# Real, complex and quaternion classes of double groups

Time reversal and point-group symmetry together fix whether the matrix of a one-electron operator with spin–orbit coupling is real, complex or quaternion. Route 1 below derives this from characters and Schur's lemma, and Route 2 from the multiplication rules of spin matrices. At each **Predict**, work out the next step before reading on.

## Conventions and the result

**Spin.** States are two-component spinors with spin basis $\alpha,\beta$. From the Pauli matrices form $e_0=1$ and $e_k=-i\sigma_k$ for $k=x,y,z$. They obey

$$e_x^2=e_y^2=e_z^2=-1,\qquad e_xe_y=-e_ye_x=e_z \tag{1}$$

and the cyclic permutations of the last relation. These are the rules of the quaternion units, so a quaternion is here a $2\times2$ matrix that combines the four units with real coefficients. Its conjugate is its adjoint, with $e_k^\dagger=-e_k$ for $k=x,y,z$.

**The double group.** Each operation $g$ of a finite point group $G$ is a rotation by an angle $\theta$ about a unit vector $\mathbf a$, possibly combined with the inversion. The inversion is taken to leave the spin unchanged. Then

$$(U_g\psi)(\mathbf r)=u_g\,\psi(g^{-1}\mathbf r),\qquad u_g=\pm\left(\cos\frac\theta2+\mathbf a\cdot\mathbf e\,\sin\frac\theta2\right). \tag{2}$$

Keeping both signs gives the double group $\tilde G$, of order $2|G|$. Its element $\bar E$ moves no point and has $u=-1$. A half-turn about the axis $k$ has $u=\pm e_k$, and so has a mirror with normal $k$, which is that half-turn times the inversion. A *fermion irrep* is a unitary irreducible representation $D$ with $D(\bar E)=-1$. Its dimension is $d$, its character is $\chi$, and its Frobenius–Schur indicator is

$$\nu=\frac1{|\tilde G|}\sum_{g\in\tilde G}\chi(g^2). \tag{3}$$

**Time reversal.** Let $K=e_yK_0$, where $K_0$ is complex conjugation. This operator is antiunitary, $\langle K\phi|K\psi\rangle=\langle\phi|\psi\rangle^*$, with $K\alpha=\beta$ and $K^2=-1$. The matrix $e_y$ is real, while $e_x$ and $e_z$ are imaginary and anticommute with $e_y$. Hence $K$ commutes with all four units and, by Eq. (2), with every $U_g$.

**Operators.** We work in a finite-dimensional space of spinors closed under $K$ and all $U_g$. An operator $H$ is called *admissible* if it is Hermitian, time-even ($KH=HK$) and totally symmetric ($U_gH=HU_g$ for all $g$).

**Rotations.** The symbols $R_x,R_y,R_z$ denote the components of an axial vector, and $n$ is the number of times the totally symmetric irrep occurs in the representation they span. The "eight groups" are $D_{2h}$ and its subgroups, with symmetry elements along the Cartesian axes.

**The result.** In a suitable basis, the block of an admissible operator that belongs to a fermion irrep is real for $\nu=-1$, complex for $\nu=0$ and quaternion for $\nu=+1$. For the eight groups:

| Groups | $\nu$ | $n$ | Matrices |
|---|---|---|---|
| $C_{2v}$, $D_2$, $D_{2h}$ | $-1$ | 0 | real |
| $C_s$, $C_2$, $C_{2h}$ | 0 | 1 | complex |
| $C_1$, $C_i$ | $+1$ | 3 | quaternion |

> **Predict.** Any Hermitian matrix is real in its own eigenbasis. What must "suitable basis" mean for the result to say more than that?

The basis must be fixed by symmetry before $H$ is known, and it must serve all admissible operators at once. Both routes construct such a basis.

## Route 1: characters and Schur's lemma

### Step 1. What the indicator measures

Define two linear maps on $d\times d$ matrices $M$:

$$\mathcal P(M)=\frac1{|\tilde G|}\sum_g D(g)\,M\,D(g)^{T},\qquad \mathcal T(M)=M^{T}.$$

The group average $\mathcal P$ projects onto the matrices $C$ with $DCD^T=C$ for all $g$. Because $D$ is unitary, this condition is the same as

$$D(g)\,C=C\,D(g)^*. \tag{4}$$

By Schur's lemma the solutions form a one-dimensional space if $D^*$ is equivalent to $D$, and reduce to $C=0$ otherwise. The map $\mathcal T$ commutes with $\mathcal P$, so it sends solutions to solutions.

> **Predict.** What is the trace of the product $\mathcal T\mathcal P$?

Take the matrix with a single 1 at position $(a,b)$. After $M\mapsto(DMD^T)^T$, its entry at $(a,b)$ is $D_{ba}D_{ab}$. Summing over $a$ and $b$ gives $\operatorname{tr}D(g)^2=\chi(g^2)$, and averaging over the group gives

$$\operatorname{tr}(\mathcal T\mathcal P)=\nu .$$

This trace is also the trace of $\mathcal T$ on the space of solutions. If $D^*$ is inequivalent to $D$, it vanishes. Otherwise $C$ is an eigenvector of $\mathcal T$, and $\mathcal T^2=1$ leaves $\nu=\pm1$ with $C^T=\nu C$.

Equation (4) and its adjoint show that $CC^\dagger$ commutes with $D$. It is therefore a positive multiple of the unit matrix, and $C$ can be scaled to be unitary. Then $C^*=(C^T)^{-1}=\nu C^{-1}$, so that

$$CC^*=\nu\,1_d\qquad(\nu=\pm1). \tag{5}$$

### Step 2. What spatial symmetry leaves free

Let $D$ occur $m$ times. Choose orthonormal states $|\mu a\rangle$, where $\mu=1,\dots,m$ labels the copy and $a=1,\dots,d$ the component, such that every copy transforms with the same matrices. On their span, called the sector of $D$, the group acts as $1_m\otimes D(g)$. By Schur's lemma a totally symmetric operator does not connect inequivalent sectors, and within this one it has the form

$$H=h\otimes1_d, \tag{6}$$

where $h$ is a Hermitian $m\times m$ matrix. It remains to find what time reversal demands of $h$.

> **Predict.** With which matrices do the states $K|\mu a\rangle$ transform?

They transform with $D^*$, because $K$ commutes with $U_g$ and conjugates the coefficients $D_{ba}$.

For $\nu=0$ these states lie in a different sector, and we take them as its basis. Then

$$\langle K\mu a|H|K\rho a\rangle=\langle K\mu a|KH\,\rho a\rangle=h_{\mu\rho}^* .$$

Time reversal fixes the block of $D^*$ to be $h^*$ and puts no condition on $h$ itself. **For $\nu=0$ the matrix is complex Hermitian.** Since $h$ and $h^*$ have the same eigenvalues, each eigenvalue of $h$ occurs $2d$ times in $H$.

### Step 3. Factorising time reversal

For $\nu=\pm1$, the operator $K$ maps the sector of $D$ onto itself. Write it there as $K=WK_c$, with $W$ unitary and $K_c$ the conjugation of the expansion coefficients. Commutation with the group reads

$$W\,(1_m\otimes D^*)=(1_m\otimes D)\,W .$$

Equation (4) gives $C^\dagger D=D^*C^\dagger$, so $W(1_m\otimes C^\dagger)$ commutes with $1_m\otimes D$. By Schur's lemma it equals $B\otimes1_d$ for some unitary $B$. Therefore $W=B\otimes C$.

> **Predict.** The antiunitary operator $\kappa=BK_c$ acts on the copy label alone. Is its square $+1$ or $-1$?

That depends on the irrep. By Eq. (5),

$$-1=K^2=WW^*=BB^*\otimes CC^*=\nu\,BB^*\otimes1_d ,$$

and since $\kappa^2=BB^*$,

$$\kappa^2=-\nu . \tag{7}$$

With Eq. (6), the condition $KH=HK$ becomes $Bh^*=hB$, which says that $\kappa$ commutes with $h$.

### Step 4. The two signs

**Case $\nu=-1$, $\kappa^2=+1$.** For any nonzero vector $v$, both $v+\kappa v$ and $i(v-\kappa v)$ are unchanged by $\kappa$, and at least one of them is nonzero. Normalise that one. Its orthogonal complement is mapped to itself by $\kappa$, so the construction can be repeated there. It ends in an orthonormal basis with $\kappa f_\mu=f_\mu$, in which

$$h_{\mu\rho}=\langle f_\mu|hf_\rho\rangle=\langle\kappa f_\mu|\kappa hf_\rho\rangle^*=h_{\mu\rho}^* .$$

**For $\nu=-1$ the matrix is real symmetric.** Each of its eigenvalues occurs $d$ times in $H$. The dimension $d$ is even, because $C^T=-C$ gives $\det C=(-1)^d\det C$ with $\det C\neq0$.

> **Predict.** Can a nonzero vector be unchanged by $\kappa$ when $\kappa^2=-1$?

**Case $\nu=+1$, $\kappa^2=-1$.** It cannot, since $v$ and $\kappa v$ are now orthogonal:

$$\langle v|\kappa v\rangle=\langle\kappa^2v|\kappa v\rangle=-\langle v|\kappa v\rangle=0 .$$

Removing one such pair at a time gives an orthonormal basis of pairs $f_\mu,\kappa f_\mu$, so $m$ is even. Set $X=\langle f_\mu|hf_\rho\rangle$ and $Y=\langle f_\mu|h\kappa f_\rho\rangle$. Antiunitarity gives $\langle\kappa f_\mu|h\kappa f_\rho\rangle=X^*$ and $\langle\kappa f_\mu|hf_\rho\rangle=-Y^*$. The block between two pairs is thus

$$\begin{pmatrix}X&Y\\-Y^*&X^*\end{pmatrix}=\operatorname{Re}X-e_x\operatorname{Im}Y-e_y\operatorname{Re}Y-e_z\operatorname{Im}X . \tag{8}$$

**For $\nu=+1$ the matrix is quaternion Hermitian**, of order $m/2$. If $v$ is an eigenvector of $h$, then $\kappa v$ is an orthogonal one with the same eigenvalue, so the levels of $H$ come in sets of $2d$.

In all three cases the argument can be reversed: any Hermitian matrix of the stated kind defines an admissible operator. A matrix of order $N$ has $N$ real diagonal entries and $N(N-1)/2$ independent off-diagonal entries, each with 1, 2 or 4 real components. The numbers of free real parameters are therefore

$$\tfrac12N(N+1),\qquad N^2,\qquad N(2N-1). \tag{9}$$

For $N\ge2$ these differ, so a matrix of the same order over a smaller algebra cannot represent all the admissible operators.

### Step 5. The indicators of the eight groups

The irreps with $D(\bar E)=+1$ are those of $G$. The squared dimensions of the fermion irreps consequently add up to $2|G|-|G|=|G|$, which shows when a list of them is complete.

- **$C_1$.** The double group is $\{E,\bar E\}$, with one fermion irrep of dimension 1. Both elements square to $E$, so $\nu=(1+1)/2=+1$.
- **$C_2$ and $C_s$.** The double group is cyclic of order 4, with a generator $c$ that has $u=e_z$ and $c^2=\bar E$. The two fermion irreps have $D(c)=-i$ and $D(c)=+i$. For each, $\nu=(1-1+1-1)/4=0$.
- **$D_2$ and $C_{2v}$.** The spin matrices are $\pm1,\pm e_x,\pm e_y,\pm e_z$. They have no common eigenvector and so form an irrep with $d=2$, which completes the list. Two elements square to $E$ and six to $\bar E$, so $\nu=(2\cdot2-6\cdot2)/8=-1$.

> **Predict.** Does adding the inversion change the class?

It does not. The inversion commutes with every element and squares to $E$. Each irrep gives an even and an odd one with the same values $\chi(g^2)$, and both the sum and the group order in Eq. (3) double. Thus $C_i$, $C_{2h}$ and $D_{2h}$ have $\nu=+1$, $0$ and $-1$.

### Step 6. The number of symmetric rotations

An axial vector has the character $\chi_R=1+2\cos\theta$. From Eq. (2),

$$|\operatorname{tr}u_g|^2=4\cos^2\frac\theta2=1+\chi_R(g).$$

Average this over the group. By character orthogonality the right side gives $1+n$, and the left side gives the sum of the squared multiplicities of the irreps contained in the spin representation $u$.

> **Predict.** In how many ways can a two-dimensional representation decompose?

There are three ways, and Step 5 supplies one for each class. If $u$ is irreducible, as in the groups with $\nu=-1$, the sum is 1 and $n=0$. If it contains two inequivalent irreps, as in the groups with $\nu=0$, the sum is 2 and $n=1$. If it contains one irrep twice, as in the groups with $\nu=+1$, the sum is 4 and $n=3$. This completes Route 1.

## Route 2: quaternion units and selection rules

This route starts again from the conventions and treats the eight groups directly. Their operations change the signs of Cartesian coordinates, so they commute and square to the identity in ordinary space. Take real orthonormal spatial functions $\varphi_\mu$, each of which is multiplied by a sign $\Gamma_\mu(g)=\pm1$ under $g$. The spinor basis is $\varphi_\mu\alpha,\ \varphi_\mu\beta$. The sign patterns $\Gamma$ are the irreps of $G$; they multiply pointwise, and each is its own inverse.

### Step 1. Time reversal alone

Between $\varphi_\mu$ and $\varphi_\rho$, the operator is a $2\times2$ matrix in spin space. The four units are a basis for such matrices, so

$$H_{\mu\rho}=\sum_{k=0,x,y,z}h^k_{\mu\rho}\,e_k , \tag{10}$$

with coefficients that are complex for a general operator.

> **Predict.** What does $KHK^{-1}=H$ do to these coefficients?

It makes them real, because $K$ leaves the real functions and the units unchanged and conjugates the coefficients. Every time-even operator is therefore a quaternion matrix in this basis. Hermiticity, $H_{\rho\mu}=H_{\mu\rho}^\dagger$, makes $h^0$ symmetric and $h^x,h^y,h^z$ antisymmetric.

### Step 2. A selection rule for each unit

On the pair built from $\varphi_\mu$, the operation $g$ acts as $\Gamma_\mu(g)u_g$. Total symmetry then requires

$$\Gamma_\mu(g)\,\Gamma_\rho(g)\;u_gH_{\mu\rho}u_g^{-1}=H_{\mu\rho}.$$

In the eight groups $u_g$ is one of the units up to sign. By Eq. (1), any two units commute or anticommute, so

$$u_g\,e_k\,u_g^{-1}=R_k(g)\,e_k ,\qquad R_k(g)=\pm1 .$$

For $k=x,y,z$ the sign is positive when $u_g$ is $\pm1$ or $\pm e_k$, and negative otherwise. An axial vector behaves in the same way: the inversion leaves it alone, and a half-turn reverses the two components across its axis. So $e_k$ carries the irrep of the rotation $R_k$, while $e_0$ carries the totally symmetric irrep, written $R_0$. Comparing coefficients in Eq. (10) gives

$$h^k_{\mu\rho}=0\quad\text{unless}\quad\Gamma_\mu\Gamma_\rho=R_k . \tag{11}$$

> **Predict.** Can two of the three rotations be totally symmetric while the third is not?

No. Since $e_xe_y=e_z$, the labels obey $R_xR_y=R_z$ and its cyclic permutations. Two symmetric rotations force the third to be symmetric, so $n$ is 0, 1 or 3.

### Step 3. The algebra of symmetric units

Let $\mathbb F$ be the set of real combinations of those units whose label is totally symmetric. A product of two such units is again one, up to sign, so $\mathbb F$ is an algebra of dimension $n+1$. Reading off the spin matrices of each group, with $z$ as the unique axis in the middle row, gives:

| Groups | $u_g$ up to sign | Symmetric rotations | Units in $\mathbb F$ |
|---|---|---|---|
| $C_{2v}$, $D_2$, $D_{2h}$ | $1,e_x,e_y,e_z$ | none | $1$ |
| $C_s$, $C_2$, $C_{2h}$ | $1,e_z$ | $R_z$ | $1,e_z$ |
| $C_1$, $C_i$ | $1$ | $R_x,R_y,R_z$ | $1,e_x,e_y,e_z$ |

The first algebra is the real numbers. The second is the complex numbers, since $e_z^2=-1$. The third is the quaternions.

> **Predict.** By Eq. (11), an element between two functions of the same symmetry lies in $\mathbb F$. An element between functions of different symmetry can contain other units. How can these be removed?

### Step 4. Quaternion phases

They can be absorbed into the basis. The distinct irreps among $R_0,R_x,R_y,R_z$ form a group under multiplication. Sort the functions into families, placing two in the same family when $\Gamma_\mu\Gamma_\rho$ belongs to this group. By Eq. (11), different families are not coupled.

In each family pick a reference irrep $\Gamma_0$ from among its members. For each function choose a unit $q_\mu$ whose label is $\Gamma_\mu\Gamma_0$, and use the spinors

$$\varphi_\mu\,q_\mu\alpha,\qquad\varphi_\mu\,q_\mu\beta .$$

They are orthonormal because $q_\mu$ is unitary. They are still a Kramers pair, meaning that $K$ sends the first to the second, because $K$ commutes with $q_\mu$. The matrix elements become

$$H'_{\mu\rho}=q_\mu^\dagger\,H_{\mu\rho}\,q_\rho . \tag{12}$$

Each surviving term is a real number times a product of three units. Labels multiply as the units do, so the label of that product is

$$(\Gamma_\mu\Gamma_0)(\Gamma_\mu\Gamma_\rho)(\Gamma_\rho\Gamma_0)=R_0 .$$

**Every element of $H'$ lies in $\mathbb F$.** The phases $q_\mu$ were chosen without reference to $H$. Conversely, undoing Eq. (12) turns any Hermitian matrix over $\mathbb F$ within a family into one that obeys Eq. (11), so no further restriction exists.

For $n=0$, the first and second members of the Kramers pairs give two identical real blocks. For $n=1$, the form $e_z=\operatorname{diag}(-i,i)$ shows that they give two complex blocks that are conjugates of each other. For $n=3$, the units $e_x$ and $e_y$ couple the two members, and the matrix stays quaternion.

### Step 5. The indicator by counting

Let $w$ be the fraction of operations with $u_g=\pm1$, namely the identity and, if present, the inversion. For these $R_x+R_y+R_z=3$, and for all others the sum is $-1$. A sign pattern averages to 1 over the group if it is totally symmetric and to 0 otherwise. Hence

$$n=3w-(1-w)=4w-1 .$$

> **Predict.** Express the sum in Eq. (3) through the same fraction $w$.

Elements with $u_g=\pm1$ square to $E$ and contribute $d$. The others square to $\bar E$ and contribute $-d$. So $\nu=d(2w-1)$, or

$$\nu=\frac d2\,(n-1). \tag{13}$$

For $n=1$ this gives $\nu=0$. For $n=3$ all elements of the double group commute, and commuting unitary matrices share an eigenvector. Then $d=1$ and $\nu=+1$.

For $n=0$ the double group is generated by two elements with different spin units, together with the inversion if it is present. In a fermion irrep these two are anticommuting matrices $A_1,A_2$ with squares $-1$. The inversion is a plain sign, since each of its eigenspaces is invariant. If $v$ is an eigenvector of $A_1$, then $A_2v$ is one with the opposite eigenvalue, and the two span an invariant space. Thus $d=2$ and $\nu=-1$.

The real, complex and quaternion algebras of Step 3 therefore belong to $\nu=-1$, $0$ and $+1$. This completes Route 2.

## Worked case: a bent H–Si–I fragment

Take a model of an HSiI fragment in a silicon process gas, with the three nuclei assumed not to lie on a line. Three different nuclei must each stay in place under a symmetry operation, so the group is $C_s$. Put them in the $xy$ plane, with the Si–I bond along $x$.

The model has four real orthonormal functions: a function $s$ on the Si–H part, even under the mirror, and $p_x,p_y,p_z$ on iodine. Its spin-free part has diagonal energies $v_s,v_x,v_y,v_z$ and couplings $t_k$ between $s$ and $p_k$. The spin–orbit term on iodine is $\lambda\,\mathbf L\cdot\boldsymbol\sigma$, with $\mathbf L$ in units of $\hbar$. With the Levi-Civita symbol, $(L_k)_{ab}=-i\epsilon_{kab}$, so this term contributes $\lambda\sum_k\epsilon_{kab}e_k$ between $p_a$ and $p_b$. In the order $s,p_x,p_y,p_z$,

$$H=\begin{pmatrix}v_s&t_x&t_y&t_z\\t_x&v_x&\lambda e_z&-\lambda e_y\\t_y&-\lambda e_z&v_y&\lambda e_x\\t_z&\lambda e_y&-\lambda e_x&v_z\end{pmatrix}.$$

> **Predict.** Which entry does the mirror forbid, and which function needs a phase outside $\mathbb F$?

The function $p_z$ is odd under the mirror, like $R_x$ and $R_y$. Equation (11) requires $t_z=0$, and $p_z$ needs the phase $e_x$ or $e_y$. The even functions may take $1$ or $e_z$. Choose $q=(1,1,e_z,e_y)$ and keep $t_z$ for later use. Equation (12) gives, for instance, $H'_{yz}=(-e_z)(\lambda e_x)e_y=\lambda$, and in full

$$H'=\begin{pmatrix}v_s&t_x&t_ye_z&t_ze_y\\t_x&v_x&-\lambda&\lambda\\-t_ye_z&-\lambda&v_y&\lambda\\-t_ze_y&\lambda&\lambda&v_z\end{pmatrix}. \tag{14}$$

For $t_z=0$, replacing $e_z$ by $-i$ gives a complex $4\times4$ block $h$ on the spinors $s\alpha$, $p_x\alpha$, $-ip_y\alpha$, $p_z\beta$. The mirror with $u=e_z$ multiplies each of them by $-i$. They thus span the sector $D(c)=-i$ of Route 1, and their Kramers partners span the conjugate sector with block $h^*$.

> **Predict.** Could further complex phases on these four spinors make $h$ real?

Such phases cancel in a product around a closed loop, and

$$h_{sx}\,h_{xy}\,h_{ys}=-i\lambda\,t_xt_y .$$

If $\lambda$, $t_x$ and $t_y$ are all nonzero, this product is imaginary, and no choice of phases makes all the entries real.

Equation (14) displays the other two classes as well. With $t_y=t_z=0$ and $s$ taken as even in $y$ too, the model has $C_{2v}$ symmetry about $x$, and the matrix is real. An out-of-plane perturbation $t_z\neq0$ added to the $C_s$ model removes the mirror, and the anticommuting units $e_z$ and $e_y$ both appear.

Take as assumed model parameters $v_s$ = 1 eV, $v_x$ = −2 eV, $v_y$ = −1.5 eV, $v_z$ = −1 eV, $t_x$ = 1.5 eV and $\lambda$ = 0.3 eV. Where they are switched on, assume $t_y$ = 0.5 eV and $t_z$ = 0.4 eV. Equation (14) then gives these levels of the model, in eV:

| Level | $C_{2v}$, real | $C_s$, complex | $C_1$, quaternion |
|---|---|---|---|
| 1 | -2.753 | -2.784 | -2.798 |
| 2 | -1.526 | -1.558 | -1.564 |
| 3 | -0.850 | -0.856 | -0.885 |
| 4 | 1.630 | 1.697 | 1.747 |

In each column, the original complex $8\times8$ matrix has these same four eigenvalues, each twice. The degeneracy is thus the same in the three classes, while the freedom in the operator differs. By Eq. (9), a general admissible operator on these four Kramers pairs has 10, 16 or 28 real parameters.

The out-of-plane coupling $t_z$ is varied in the plot of the four levels of Eq. (14), with $t_y$ = 0.5 eV, $\lambda$ = 0.3 eV and the other parameters as above. The left edge is the complex $C_s$ case, any nonzero $t_z$ gives the quaternion $C_1$ case, and the vertical line at 0.4 eV marks the last column of the table. Removing the mirror pushes the lowest and highest levels apart but splits none of the four, so each curve remains one Kramers pair.

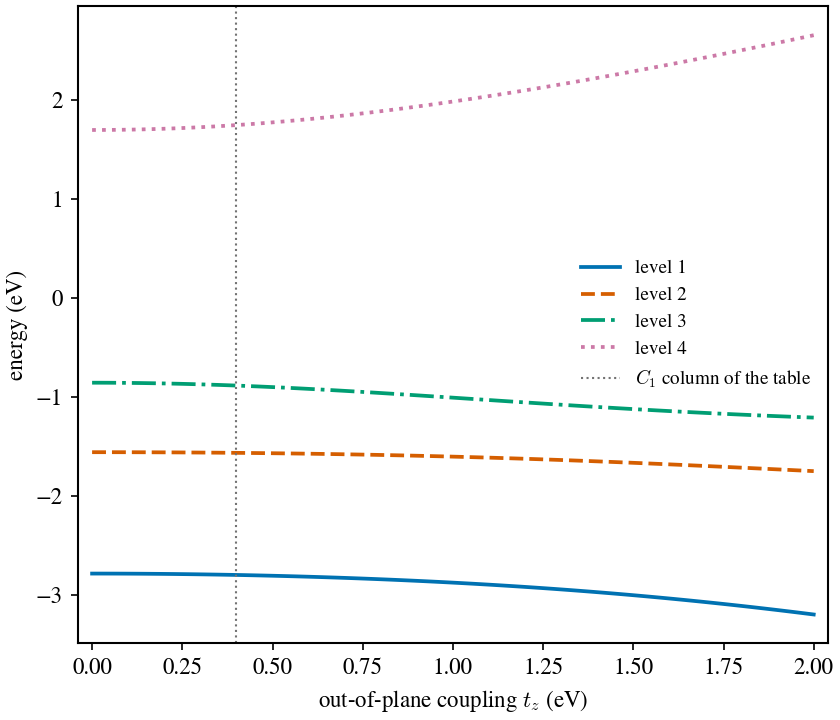

## What each route assumes

**Both routes** assume a finite-dimensional space closed under the group and under time reversal, with $K^2=-1$ and $K$ commuting with every $U_g$. The operator must be Hermitian, totally symmetric and time-even. The last condition is independent of the others: $\sigma_z=ie_z$ is Hermitian and commutes with the mirror of $C_s$, but its coefficient in Eq. (10) is imaginary, so it is not covered.

**Route 1** assumes a finite group acting by unitary matrices, and uses complete reducibility, Schur's lemma and character orthogonality. Its Steps 1 to 4 make no use of the number of spinor components or of a product basis of space and spin. The link between $\nu$ and the kind of matrix therefore holds for each fermion irrep of any finite double group. The sign of $K^2$ enters through Eq. (7). With $K^2=+1$ that equation would read $\kappa^2=\nu$, and the real and quaternion cases would change places. Steps 5 and 6 add the spin matrices of Eq. (2) and the list of irreps of the eight groups.

**Route 2** assumes two-component spinors built on real spatial functions, each of which changes at most by a sign under every operation. It also assumes that every $u_g$ is a single quaternion unit up to sign. These premises hold for $D_{2h}$ and its subgroups. In return it needs no Schur's lemma and no table of fermion characters, and it gives the basis explicitly through the phases $q_\mu$. The indicator plays no part in finding the matrices and is attached afterwards by Eq. (13).

> **Predict.** Does the match between $n$ and $\nu$ carry over to $C_3$?

It does not. The double group of $C_3$ is cyclic of order 6, with a generator $c$ obeying $c^3=\bar E$. The choice $D(c)=-1$ is a fermion irrep with $\chi(g^2)=1$ for every element, so $\nu=+1$, and Route 1 gives quaternion matrices in its sector. The axial-vector characters $3,0,0$ give $n=1$. The spin matrix of a threefold rotation is not a single unit, so the premise of Route 2 fails. The indicator classifies the fermion irreps of any finite double group, and the count of 0, 1 or 3 totally symmetric rotations reproduces that classification for the eight groups.